Neumann solution for freezing from a cold wall

1. Premises and conventions

A flat wall occupies the plane x = 0, and the x axis points from the wall into the melt. At time t = 0 the half-space x > 0 is filled with melt at its melting temperature Tm. From then on the wall face is held at a constant temperature Tw < Tm. At time t > 0 the solid fills 0 < x < s(t) and the melt fills x > s(t). The thickness s(t) is to be found.

The premises are these.

(a) Temperature depends on x and t alone.
(b) The solid has constant density ρ, specific heat c per unit mass and thermal conductivity k. Its thermal diffusivity is D = k/(ρc).
(c) The melt has the same density ρ as the solid, so freezing sets up no flow, and both phases are at rest.
(d) The interface is sharp and stays at Tm, whatever its speed. Freezing releases the latent heat L > 0 per unit mass.
(e) The solid touches the wall without thermal resistance, so its temperature at x = 0 is Tw.
(f) The solid starts from zero thickness, s(0) = 0, and is present at every later time, s(t) > 0 for t > 0.

The melt starts at Tm and its boundary is at Tm. The uniform temperature Tm satisfies heat conduction in the melt together with both conditions, so the melt stays at Tm and conducts no heat to the interface.

It is convenient to measure temperature downward from the melting point:

θ(x,t) = Tm − T(x,t),  Δ = Tm − Tw > 0.

Subscripts x and t on θ denote partial derivatives, and a dot denotes d/dt. The dimensionless ratio

St = cΔ/L

is the Stefan number. The solutions considered have s continuous for t ≥ 0 and continuously differentiable for t > 0. For t > 0, θ and its derivatives θ_x, θ_xx and θ_t are continuous up to both faces of the solid, and 0 ≤ θ ≤ Δ.

2. The equations for the solid and its moving face

By Fourier's law the heat flux in the +x direction is q = −k T_x = k θ_x. Per unit area, a thin slice of solid between x and x + dx gains heat at the rate q(x) − q(x + dx) = −k θ_xx dx. This equals the rate of change of its heat content, ρc T_t dx = −ρc θ_t dx. Hence

θ_t = D θ_xx  for 0 < x < s(t).  (1)

The conditions at the wall and at the interface are

θ(0,t) = Δ,  θ(s(t),t) = 0.  (2)

In a time dt the interface advances by ds and a mass ρ ds per unit area freezes. It releases the heat ρL ds. None of this heat enters the isothermal melt, so all of it is conducted through the solid towards the wall. The flux towards the wall is −q = −k θ_x, which gives ρL ṡ = −k θ_x(s,t). Division by ρc yields

(L/c) ṡ = −D θ_x(s(t),t).  (3)

The problem consists of (1), (2), (3) and s(0) = 0.

3. Reduction to one variable

The premises supply no length other than √(Dt). A solution is therefore sought in the form

θ = Δ f(η),  η = x/(2√(Dt)),  s = 2b√(Dt),  (4)

with a constant b > 0. Section 6 proves that no solution of another form exists. The interface lies at η = b at all times.

The derivatives of η are η_t = −η/(2t) and η_x = 1/(2√(Dt)). Therefore

θ_t = −Δ η f′/(2t),  θ_xx = Δ f″/(4Dt).

Inserting these in (1) and multiplying by 4t/Δ gives

f″ + 2η f′ = 0.  (5)

Multiplication by exp(η²) turns the left side into the derivative of exp(η²) f′. That product is thus a constant, written −A, and

f′ = −A exp(−η²).

The error function is defined by erf η = (2/√π) ∫₀^η exp(−u²) du. Since (2) requires f(0) = 1, integration from 0 gives

f(η) = 1 − A(√π/2) erf η.

The other condition in (2) is f(b) = 0. It fixes A = 2/(√π erf b), so that

θ = Δ [1 − erf(η)/erf(b)].  (6)

In terms of the temperature itself,

T(x,t) = Tw + (Tm − Tw) erf(x/(2√(Dt)))/erf(b),  0 ≤ x ≤ s(t).

Because erf increases with its argument, θ falls from Δ at the wall to 0 at the interface and stays between these values, as required.

4. The equation for b

The heat balance (3) has not yet been used. Its left side follows from (4):

(L/c) ṡ = (L/c) b √(D/t).

Its right side follows from f′(b) = −2 exp(−b²)/(√π erf b):

−D θ_x(s,t) = −DΔ f′(b)/(2√(Dt)) = Δ √(D/t) exp(−b²)/(√π erf b).

The factor √(D/t) is common to both sides and cancels. This cancellation is what allows b to be constant. What remains is

(L/c) b = Δ exp(−b²)/(√π erf b),

or, after rearrangement,

√π b exp(b²) erf(b) = c(Tm − Tw)/L = St.  (7)

Equation (7) has one positive root for every St > 0. To see this, call its left side G(b). Differentiation gives

G′(b) = √π (1 + 2b²) exp(b²) erf(b) + 2b,

which is positive for b > 0. The function G is continuous, starts from G(0) = 0 and grows without bound, so it takes each positive value once.

The solid thickness is therefore

s(t) = 2b√(Dt),  with b the positive root of (7).  (8)

The growth speed is ṡ = b√(D/t) = s/(2t). Doubling the thickness takes four times the total time.

5. An integral relation

A relation obeyed by every solution in the stated class is needed for the uniqueness proof. Define the first moment

M(t) = ∫₀^s x θ dx.

When M is differentiated, the moving upper limit contributes s θ(s,t) ṡ, which vanishes because θ(s,t) = 0. With (1) and one integration by parts,

Ṁ = D ∫₀^s x θ_xx dx = D [x θ_x − θ] taken from 0 to s = D s θ_x(s,t) + DΔ.

Equation (3) replaces D θ_x(s,t) by −(L/c) ṡ, so

Ṁ + (L/c) s ṡ = DΔ.

As t → 0 the thickness tends to zero, and so does M, because 0 ≤ M ≤ Δs²/2. Integration from 0 to t then gives

(L/(2c)) s² + ∫₀^s x θ dx = DΔt.  (9)

The similarity solution must satisfy (9) as well. Substituting (4) and (6) and dividing by DΔt gives

2b²/St + 4 ∫₀^b η [1 − erf(η)/erf(b)] dη = 1.

Integration by parts evaluates the second term as 1 − 2b exp(−b²)/(√π erf b). By (7), the first term equals 2b exp(−b²)/(√π erf b). Their sum is 1, as (9) requires.

6. No other solution

Let S(t) and Θ(x,t) denote the solution (6)–(8), and let s(t) and θ(x,t) be any solution in the stated class. The proof first shows that s cannot exceed S, and then uses (9) to show that the two are equal.

Step 1: a solution with a head start. For τ > 0 put S_τ(t) = S(t + τ) and Θ_τ(x,t) = Θ(x,t + τ). Equations (1) to (3) do not contain t explicitly, so the shifted pair satisfies them too. It begins with the positive thickness S_τ(0) = S(τ), so s < S_τ at t = 0.

Step 2: the temperatures are ordered. Suppose that s reaches S_τ, and let t₀ be the first time at which it does. For 0 < t ≤ t₀ and 0 < x < s(t), consider the difference w = Θ_τ − θ. It obeys w_t = D w_xx. At the wall w = 0. At x = s(t) it equals Θ_τ(s(t),t), which is positive for t < t₀ and zero at t₀. Near x = 0, t = 0 the function Θ_τ tends to Δ while θ ≤ Δ, so no limiting value of w there is negative. The maximum principle for the heat equation gives w ≥ 0 throughout the region. Its strong form gives w > 0 in the interior, since w is positive on the face x = s(t) before t₀.

Step 3: the faces cannot meet. The substitution x/s(t) maps the region to a strip and adds to the equation a first-derivative term whose coefficient is bounded near t₀. Hopf's boundary lemma therefore applies at x = s(t₀), where w falls to zero from positive values, and gives w_x < 0 there. Hence −∂Θ_τ/∂x > −θ_x at this point, and (3) implies that S_τ has a larger speed than s at t₀. But s − S_τ is negative before t₀ and zero at t₀, so the speed of s at t₀ is at least that of S_τ. This contradiction shows that s < S_τ at all times.

Step 4: the head start is removed. With s < S_τ at all times, the maximum principle of step 2 gives θ ≤ Θ_τ wherever 0 < x < s(t), again at all times. Letting τ → 0 yields s ≤ S and θ ≤ Θ for t > 0.

Step 5: equality. Both solutions satisfy (9) with the same right side. Subtracting the two relations gives

(L/(2c)) (S² − s²) + ∫₀^s x (Θ − θ) dx + ∫_s^S x Θ dx = 0.

None of the three terms is negative, so each is zero. The first gives s = S, and the second, by continuity, gives θ = Θ. The square-root law (8) thus follows from the premises and is not an added assumption.

7. Heat removed through the wall

The heat flux into the wall is −k θ_x(0,t). With f′(0) = −2/(√π erf b), it is

q_w(t) = kΔ/(erf(b) √(πDt)).  (10)

Integration over time gives the heat removed per unit area,

Q(t) = 2 q_w t = 2ρcΔ √(Dt)/(√π erf b).  (11)

This heat has two sources. The latent part is ρLs. The sensible part, released as the solid cools below Tm, is

ρc ∫₀^s θ dx = 2ρcΔ √(Dt) [1 − exp(−b²)]/(√π erf b).

By (7), the latent part is ρLs = 2ρcΔ √(Dt) exp(−b²)/(√π erf b). The two parts add up to (11), so energy is conserved over the whole solid. Their ratio to the total also follows:

latent share = exp(−b²),  sensible share = 1 − exp(−b²).  (12)

8. Bounds on the thickness

The definition of erf allows the left side of (7) to be written as

G(b) = 2b ∫₀^b exp(b² − u²) du.

For 0 < u < b the integrand lies between 1 and exp(b²). Therefore 2b² < St < 2b² exp(b²). The left inequality gives b² < St/2, and this may be used in the exponential on the right. The result is

√(St/2) exp(−St/4) < b < √(St/2).  (13)

The upper bound has a direct meaning. If the temperature profile in the solid were a straight line, −θ_x would equal Δ/s, and (3) would read (L/c) s ṡ = DΔ. Its solution with s(0) = 0 is

s_lin = √(2 St D t).  (14)

This corresponds to b = √(St/2). The straight-line estimate thus exceeds the thickness (8) for every St > 0. As St → 0 the two bounds in (13) approach each other in ratio, and (8) tends to (14).

The root b of (7) rises more slowly with St than the straight-line value √(St/2), and the gap between them widens. The lower bound in (13) stays close to b at small St, but it passes through a maximum at St = 2 and then falls while b goes on rising. All three curves, plotted here against St, depend on St alone, so no material property has to be fixed.

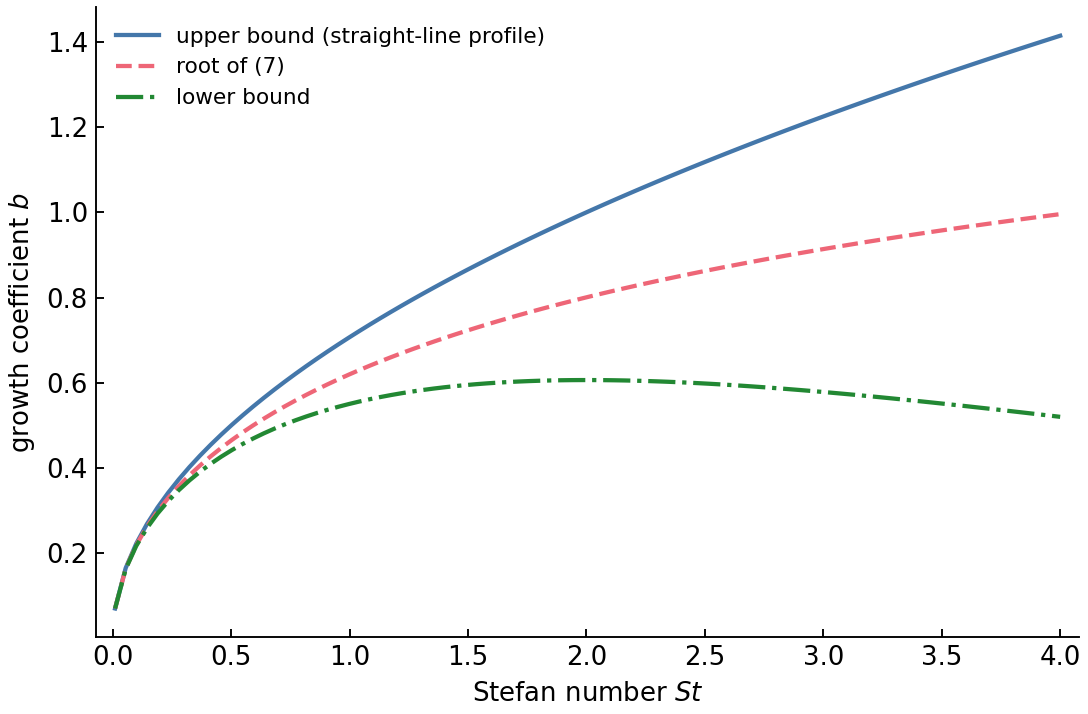

9. Illustration: a metal freezing on an ideally cold mould

A model metal freezes on a flat mould face. The mould is idealised as a perfect heat sink: its face stays at Tw = 300 K whatever heat flux it receives. The following properties of the model metal are assumed:

melting temperature Tm = 1300 K
latent heat L = 200 J/g
specific heat of the solid c = 0.5 J/(g K)
density ρ = 8 g/cm³
thermal conductivity of the solid k = 300 W/(m K)

The results below are those of the model. The thickness is wanted at t = 4 s.

The diffusivity is D = k/(ρc) = 75 mm²/s, and the Stefan number is St = c(Tm − Tw)/L = 2.50. The positive root of (7) for this St is

b = 0.8624.

Equation (8) then gives the thickness of the solid,

s = 2b√(Dt) = 29.9 mm,

and the interface is moving at s/(2t) = 3.73 mm/s.

The straight-line estimate (14) gives 38.7 mm, which is larger, as (13) requires. By (10) the mould receives 12.6 W/mm² at this moment, and by (11) it has taken up 101 J/mm² since the start. The latent share of this heat is exp(−b²) = 0.475, and the remaining share, 0.525, comes from cooling of the solid already formed.